# Angular magnetoresistance of a symmetric spin valve

Two identical ferromagnetic contacts connect a normal-metal island to two reservoirs. Their magnetic axes enclose the angle $\theta$. The conductance between the reservoirs is

$$
G(\theta)=\frac{G}{2}\left[1-P^2\,\frac{\tan^2(\theta/2)}{\tan^2(\theta/2)+|\eta|^2/\mathrm{Re}\,\eta}\right],\qquad \eta=\frac{2G_{\uparrow\downarrow}}{G}.
$$

Here $G=G_\uparrow+G_\downarrow$ is the conductance of one contact, $P=(G_\uparrow-G_\downarrow)/G$ is its polarisation, and $G_{\uparrow\downarrow}$ is its complex mixing conductance, defined in section 2.

## 1. Premises and conventions

1. **Island (node).** The electron distribution is the same in every mode and at every point of the island. It is a Hermitian $2\times2$ matrix $\hat f(\varepsilon)$ in spin space. There is no phase coherence between different modes.
2. **No spin loss.** Spin flips and spin precession inside the island are absent.
3. **Ferromagnetic reservoirs.** Reservoir $\alpha=1,2$ is in equilibrium, with Fermi function $f_\alpha(\varepsilon)$ for both spins. Electrons arriving from it have no coherence between spin up and spin down along its axis.
4. **Contacts.** Scattering in a contact is elastic and conserves spin along the unit vector $\mathbf m_\alpha$, the direction of its "up" spins. The scattering amplitudes do not depend on energy in the range that carries current.
5. **Symmetry.** Both contacts have the same $G_\uparrow$, $G_\downarrow$ and $G_{\uparrow\downarrow}$, with $|P|<1$ and $\mathrm{Re}\,G_{\uparrow\downarrow}>0$.
6. **Steady state.** Charge and spin on the island are constant in time. The charging energy of the island is left out of the model.

We take $e>0$ and express a chemical potential $\mu$ as $V=\mu/e$. Currents are counted as electrons entering the island per unit time, multiplied by $e$. The conventional electric current and the electrostatic voltage both have the opposite sign, so their ratio, the conductance, is the same.

## 2. The current through one contact

Drop the index $\alpha$ for the moment. The projectors on spin up and spin down along $\mathbf m$ are

$$
u_\uparrow=\tfrac12(1+\boldsymbol\sigma\cdot\mathbf m),\qquad u_\downarrow=\tfrac12(1-\boldsymbol\sigma\cdot\mathbf m),
$$

with $\boldsymbol\sigma$ the vector of Pauli matrices. They obey $u_\uparrow u_\downarrow=0$ and $u_\uparrow+u_\downarrow=1$.

Let the island side have $M$ modes. By premise 4, an electron that arrives from the island is reflected with the amplitude matrix $\sum_s r_s u_s$, where $r_s$ is an $M\times M$ matrix in the mode indices. An electron arriving from the ferromagnet with spin $s$ enters the island with amplitudes $t'_s$.

Three terms make up the net flow into the island at one energy:

- reflected electrons: $\sum_{ss'}u_s\hat f u_{s'}\,\mathrm{Tr}(r_s r_{s'}^\dagger)$;
- electrons from the reservoir: $f_\alpha\sum_s u_s\,\mathrm{Tr}(t'_s t_s'^\dagger)$, without cross terms by premise 3;
- electrons leaving the island towards the contact: $-M\hat f$.

Unitarity of the scattering matrix gives $r_s r_s^\dagger+t'_st_s'^\dagger=1$. Also $M\hat f=M\sum_{ss'}u_s\hat f u_{s'}$, because the projectors add up to 1. With

$$
g_{ss'}=\mathrm{Tr}\,(1-r_s r_{s'}^\dagger),\qquad g_s\equiv g_{ss},
$$

the net flow is therefore

$$
f_\alpha\sum_s g_s u_s-\sum_{ss'}g_{ss'}\,u_s\hat f u_{s'} .
$$

This vanishes when $\hat f=f_\alpha\cdot 1$, since then the cross terms contain $u_\uparrow u_\downarrow=0$. We may thus subtract a common reference Fermi function $f_{\rm ref}$ from both $f_\alpha$ and $\hat f$. Define

$$
V_\alpha=\frac1e\int(f_\alpha-f_{\rm ref})\,d\varepsilon,\qquad
\hat v=\frac1e\int(\hat f-f_{\rm ref})\,d\varepsilon .
$$

For Fermi functions of equal temperature the first integral is the difference of chemical potentials divided by $e$, as required by our convention. Each mode carries the flow $d\varepsilon/(2\pi\hbar)$ per unit occupation. Multiplication by $e$ and integration over energy give the **matrix current**

$$
\hat J_\alpha=V_\alpha\sum_s G_s u_s-\sum_s G_s u_s\hat v u_s-G_{\uparrow\downarrow}u_\uparrow\hat v u_\downarrow-G_{\uparrow\downarrow}^*u_\downarrow\hat v u_\uparrow,
\tag{1}
$$

with $G_{ss'}=(e^2/2\pi\hbar)\,g_{ss'}$. The relation $G_{\downarrow\uparrow}=G_{\uparrow\downarrow}^*$ follows from the definition of $g_{ss'}$.

## 3. Charge and spin parts

Write the potential matrix of the island as

$$
\hat v=v_0+\boldsymbol\sigma\cdot\mathbf s .
$$

The spins along $\mathbf s$ and against it have potentials $v_0\pm|\mathbf s|$, so their chemical potentials differ by $2e|\mathbf s|$.

**Diagonal terms.** Since $(\boldsymbol\sigma\cdot\mathbf m)u_\uparrow=u_\uparrow$ and $(\boldsymbol\sigma\cdot\mathbf m)u_\downarrow=-u_\downarrow$,

$$
u_\uparrow\hat v u_\uparrow=(v_0+\mathbf s\cdot\mathbf m)u_\uparrow,\qquad
u_\downarrow\hat v u_\downarrow=(v_0-\mathbf s\cdot\mathbf m)u_\downarrow .
$$

**Cross terms.** Let $\mathbf s_\perp=\mathbf s-(\mathbf s\cdot\mathbf m)\mathbf m$. The scalar $v_0$ and the component along $\mathbf m$ commute with the projectors and drop out. The matrix $\boldsymbol\sigma\cdot\mathbf s_\perp$ anticommutes with $\boldsymbol\sigma\cdot\mathbf m$, so $u_\uparrow(\boldsymbol\sigma\cdot\mathbf s_\perp)=(\boldsymbol\sigma\cdot\mathbf s_\perp)u_\downarrow$. Hence

$$
u_\uparrow\hat v u_\downarrow=(\boldsymbol\sigma\cdot\mathbf s_\perp)u_\downarrow
=\tfrac12\left[\boldsymbol\sigma\cdot\mathbf s_\perp-(\boldsymbol\sigma\cdot\mathbf s_\perp)(\boldsymbol\sigma\cdot\mathbf m)\right]
=\tfrac12\,\boldsymbol\sigma\cdot(\mathbf s_\perp+i\,\mathbf m\times\mathbf s).
$$

The last step uses $(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$. The other cross term is the Hermitian conjugate. Together they contribute

$$
-\boldsymbol\sigma\cdot\left[\mathrm{Re}\,G_{\uparrow\downarrow}\,\mathbf s_\perp-\mathrm{Im}\,G_{\uparrow\downarrow}\,\mathbf m\times\mathbf s\right]
$$

to $\hat J_\alpha$.

Now take traces, using $\mathrm{Tr}\,u_s=1$, $\mathrm{Tr}(\boldsymbol\sigma u_{\uparrow,\downarrow})=\pm\mathbf m$ and $\mathrm{Tr}(\sigma_i\sigma_j)=2\delta_{ij}$. The charge part $I_\alpha=\mathrm{Tr}\,\hat J_\alpha$ is

$$
I_\alpha=G\left[V_\alpha-v_0-P\,\mathbf s\cdot\mathbf m_\alpha\right],
\tag{2}
$$

and the spin part $\mathbf K_\alpha=\mathrm{Tr}(\boldsymbol\sigma\hat J_\alpha)$ is

$$
\frac{\mathbf K_\alpha}{G}=\left[P(V_\alpha-v_0)-\mathbf s\cdot\mathbf m_\alpha\right]\mathbf m_\alpha
-\eta_r\left[\mathbf s-(\mathbf s\cdot\mathbf m_\alpha)\mathbf m_\alpha\right]
+\eta_i\,\mathbf m_\alpha\times\mathbf s,
\tag{3}
$$

where $\eta=\eta_r+i\eta_i=2G_{\uparrow\downarrow}/G$. The real part of the mixing conductance drains spin perpendicular to $\mathbf m_\alpha$. The imaginary part turns the spin about $\mathbf m_\alpha$.

## 4. Balance on the island

Apply $V_1=V/2$ and $V_2=-V/2$. Choose axes such that

$$
\mathbf m_1=(S,C,0),\qquad \mathbf m_2=(-S,C,0),\qquad S=\sin\tfrac\theta2,\quad C=\cos\tfrac\theta2,
$$

with $0\le\theta\le\pi$. The scalar product is $\mathbf m_1\cdot\mathbf m_2=C^2-S^2=\cos\theta$, as it must be. Let $\mathbf s=(a,b,c)$.

**Charge.** The condition $I_1+I_2=0$ reads $-2v_0-P\,\mathbf s\cdot(\mathbf m_1+\mathbf m_2)=0$. With $\mathbf m_1+\mathbf m_2=(0,2C,0)$ this becomes

$$
v_0=-PCb .
\tag{4}
$$

**Spin.** By premises 2 and 6, $\mathbf K_1+\mathbf K_2=0$. The sums that occur are

$$
\sum_\alpha V_\alpha\mathbf m_\alpha=(VS,0,0),\qquad
\sum_\alpha(\mathbf s\cdot\mathbf m_\alpha)\mathbf m_\alpha=(2S^2a,\,2C^2b,\,0),
$$

$$
\sum_\alpha\mathbf m_\alpha\times\mathbf s=(2Cc,\,0,\,-2Ca).
$$

Insert them in the sum of (3) over both contacts and divide by 2. With $1-S^2=C^2$ the three components are

$$
\tfrac12PVS-S^2a-\eta_rC^2a+\eta_iCc=0,
\tag{5}
$$

$$
-PCv_0-C^2b-\eta_rS^2b=0,
\tag{6}
$$

$$
-\eta_rc-\eta_iCa=0 .
\tag{7}
$$

## 5. Solution

Put (4) into (6):

$$
\left[(1-P^2)C^2+\eta_rS^2\right]b=0 .
$$

The bracket is positive for every $\theta$, because $|P|<1$, $\eta_r>0$ and $S^2+C^2=1$. Therefore $b=0$, and (4) gives $v_0=0$.

Equation (7) gives the component out of the plane of the two axes:

$$
c=-\frac{\eta_i}{\eta_r}\,C\,a .
\tag{8}
$$

In (5) this component adds $-(\eta_i^2/\eta_r)C^2a$. The two terms with $C^2$ combine through

$$
\eta_r+\frac{\eta_i^2}{\eta_r}=\frac{|\eta|^2}{\mathrm{Re}\,\eta}\equiv\kappa,
$$

so that

$$
a=\frac{PV}{2}\,\frac{S}{S^2+\kappa C^2}.
\tag{9}
$$

The current through the valve is $I_1$. From (2), with $v_0=b=0$,

$$
I_1=G\left[\frac V2-PSa\right]=\frac{GV}{2}\left[1-\frac{P^2S^2}{S^2+\kappa C^2}\right].
$$

Division by $V$ gives the conductance:

$$
\boxed{\;G(\theta)=\frac G2\left[1-P^2\frac{\sin^2(\theta/2)}{\sin^2(\theta/2)+\kappa\cos^2(\theta/2)}\right]\;}
\tag{10}
$$

For $\theta<\pi$, dividing numerator and denominator by $\cos^2(\theta/2)$ produces the form with $\tan^2(\theta/2)$ given at the top. At $\theta=\pi$ that form is understood as its limit, which (10) contains directly.

## 6. What the formula says

**Collinear limits.** For parallel axes $G(0)=G/2$. For antiparallel axes

$$
G(\pi)=\frac G2(1-P^2)=\frac{2G_\uparrow G_\downarrow}{G_\uparrow+G_\downarrow}.
$$

This is the sum of two spin channels, each with $G_\uparrow$ and $G_\downarrow$ in series. The mixing conductance drops out of both limits. The relative magnetoresistance is

$$
\frac{G(0)-G(\pi)}{G(\pi)}=\frac{P^2}{1-P^2}.
$$

**Reading off $\kappa$.** At a right angle $S^2=C^2$, and for $P\neq0$

$$
\frac{G(0)-G(\pi/2)}{G(0)-G(\pi)}=\frac1{1+\kappa}.
\tag{11}
$$

Three conductances thus determine $\kappa$ without separate knowledge of $G$ and $P$.

**Shape.** Expanding (10) to second order about the two ends gives

$$
G''(0)=-\frac{GP^2}{4\kappa},\qquad G''(\pi)=\frac{GP^2\kappa}{4}.
$$

For $\kappa>1$ the curve is flatter near the parallel state and more sharply bent near the antiparallel state. The cause is visible in (9): a larger $\kappa$ drains more of the spin accumulation that opposes the current.

## 7. Tunnel contacts

**A lower bound.** Expand the non-negative quantity $\mathrm{Tr}\,(r_\uparrow-r_\downarrow)(r_\uparrow-r_\downarrow)^\dagger$ and use the definition of $g_{ss'}$:

$$
2\,\mathrm{Re}\,g_{\uparrow\downarrow}=g_\uparrow+g_\downarrow+\mathrm{Tr}\,(r_\uparrow-r_\downarrow)(r_\uparrow-r_\downarrow)^\dagger .
\tag{12}
$$

Hence $\mathrm{Re}\,\eta\ge1$, and also $\kappa=\eta_r+\eta_i^2/\eta_r\ge1$.

**The tunnel limit.** Describe an opaque barrier by

$$
r_s=r_0+\epsilon\rho_s+O(\epsilon^2),\qquad r_0r_0^\dagger=1,
$$

where $r_0$ is the same for both spins and $\epsilon\to0$. We take $g_\uparrow+g_\downarrow$ to be non-zero at first order in $\epsilon$. The last term of (12) is of second order, because $r_0$ cancels in the difference. Dividing (12) by $g_\uparrow+g_\downarrow$ gives

$$
\mathrm{Re}\,\eta\to1,\qquad \kappa\to1+\eta_i^2 .
\tag{13}
$$

The imaginary part need not vanish. Take one mode with $r_s=\sqrt{1-\epsilon\tau_s}\,e^{i\epsilon\varphi_s}$. Then $g_s=\epsilon\tau_s$, and to first order

$$
g_{\uparrow\downarrow}=\epsilon\left[\tfrac12(\tau_\uparrow+\tau_\downarrow)-i(\varphi_\uparrow-\varphi_\downarrow)\right],
\qquad
\eta\to1-\frac{2i(\varphi_\uparrow-\varphi_\downarrow)}{\tau_\uparrow+\tau_\downarrow}.
$$

A spin-dependent reflection phase of the same order as the transmission therefore changes $\kappa$ at leading order. If $\eta_i=0$, then $\kappa=1$ and (10) reduces to

$$
G(\theta)=\frac G2\left[1-P^2\sin^2\frac\theta2\right],
$$

which is linear in $\cos\theta$.

## 8. Numerical illustration: CoFe/MgO contacts on an Al island

Consider a model of two identical CoFe/MgO tunnel contacts on an Al island that satisfies the premises of section 1. The parameters are:

- assumed resistance of each contact, $1/G$: 1000 Ω;
- assumed polarisation $P$: 0.6;
- assumed imaginary part $\eta_i$: 0.5;
- real part $\eta_r=1$, from the tunnel limit (13);
- applied bias $V$: 1 mV.

**Step 1.** Each contact has $G$ = 1 mS. Equation (13) gives $\kappa$ = 1.25.

**Step 2.** At $\theta=\pi/2$ we have $\tan^2(\theta/2)=1$. The reduction term in the square bracket of (10) is $P^2/(1+\kappa)$ = 0.160. The conductance is 0.420 mS, and the current is 420 nA.

**Step 3.** Equation (10) at other angles gives the table. The last column repeats the calculation with $\eta_i=0$.

| $\theta$ | $G(\theta)$ (mS) | $G(\theta)$ for $\eta_i=0$ (mS) |
|---|---|---|
| $0$ | 0.500 | 0.500 |
| $\pi/3$ | 0.462 | 0.455 |
| $\pi/2$ | 0.420 | 0.410 |
| $2\pi/3$ | 0.373 | 0.365 |
| $\pi$ | 0.320 | 0.320 |

The two columns agree at the collinear ends. Between them the imaginary part raises the conductance, since it raises $\kappa$.

Between the shared end points the conductance curve rises as $\eta_i$ grows, and it becomes flatter near the parallel state and more sharply bent near the antiparallel state. The curves show equation (10) for $\eta_i=0$, 0.5 and 2, with $1/G$ = 1000 Ω, $P$ = 0.6 and $\eta_r=1$ held fixed.

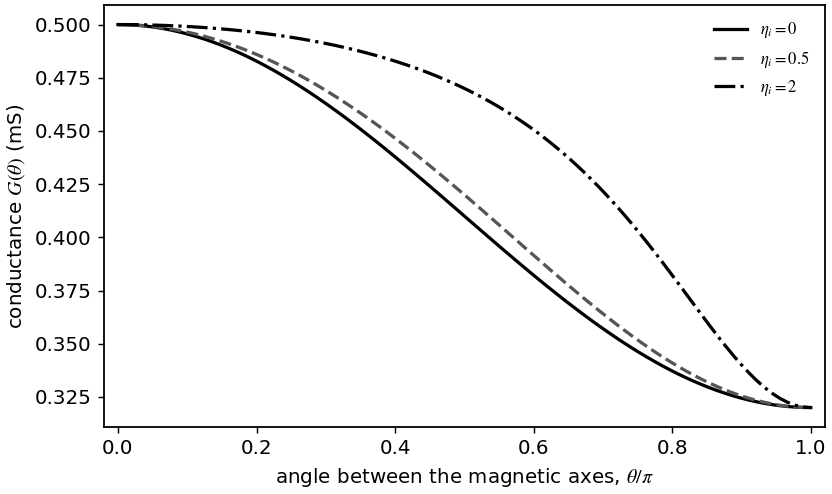

**Step 4.** The relative magnetoresistance between the parallel and antiparallel states is 56.2 %. The ratio (11), formed from the first, third and last conductances, is 0.444, which returns the value of $\kappa$ from step 1.

**Step 5.** At $\theta=\pi/2$, equations (9) and (8) give $a$ = 0.189 mV and $c$ = −0.0667 mV. The chemical potentials of the two spin directions along $\mathbf s$ differ by $2e\sqrt{a^2+c^2}$ = 0.400 meV.

These values are results of the model with the assumed contact parameters. For these parameters, turning one magnetic axis from parallel to perpendicular lowers the conductance from 0.500 mS to 0.420 mS.